Electrons hop along a chain of identical traps 2 nm apart, and their drift velocity has been measured at 3 MV/cm, once at 300 K and once at 378 K. Two explanations fit the ratio of the two velocities. They differ in the reorganisation energy $\lambda$, the energy cost of rearranging the surroundings when the charge moves.

**Task.** Choose one further field for the same pair of temperatures. Warming should slow the electrons under one explanation and at least triple their velocity under the other. Stay below 3 MV/cm, to keep away from dielectric breakdown.

The map shows the ratio calculated from classical Marcus rates for a uniform chain. Points A and B are the two explanations.

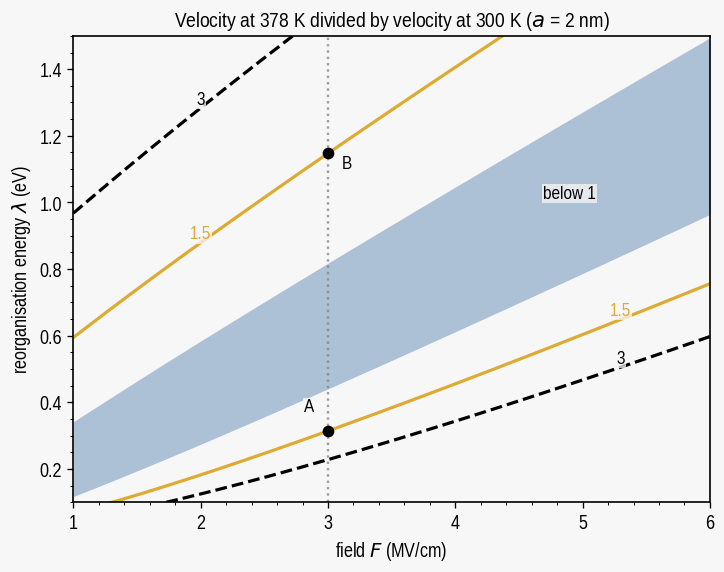

**Why one field cannot decide.** A and B lie on contours with the same label. Each hop lowers the electron's energy by $D=eFa$, where $e$ is the elementary charge, $F$ the field and $a$ the spacing. The barrier to a forward hop is

$$\frac{(\lambda-D)^2}{4\lambda}.$$

At 3 MV/cm, $D=0.6$ eV. This is less than $\lambda$ at B but more than $\lambda$ at A, and the two barriers are equal. A lower field therefore raises the barrier for B, while for A it first removes it.

**Choosing the field.** Changing the field leaves $\lambda$ alone, so move horizontally to the left from each point.

- From A, you enter the blue band near 2.2 MV/cm and are still inside it at the left edge of the map.
- From B, you cross the dashed contour near 1.55 MV/cm.

Both requirements hold from 1.0 to about 1.55 MV/cm. **Choose 1.3 MV/cm**, which leaves about 0.25 MV/cm on either side. Vertically, either $\lambda$ could be wrong by roughly 0.1 eV in the unfavourable direction before its prediction failed.

**Sensitivity needed.** Explanation B sets the demand on the instrument. With $\lambda\approx1.15$ eV, its barrier grows from 0.066 eV at 3 MV/cm to 0.172 eV at 1.3 MV/cm. At 300 K, where $k_BT=0.0259$ eV, the velocity falls by a factor of about $e^{0.106/0.0259}\approx60$. The setup must still resolve that slower signal.

**Reading the outcome.** Measure transit times rather than current alone, because warming may also change the number of carriers. A ratio below 1 then favours A, and a ratio above 3 favours B. A value clearly between them fits neither explanation as drawn. Unequal trap energies are one suspect: they add thermal activation at low field and could lift A's ratio out of the blue band. The map also assumes that $\lambda$ and the electronic coupling between traps do not change on warming.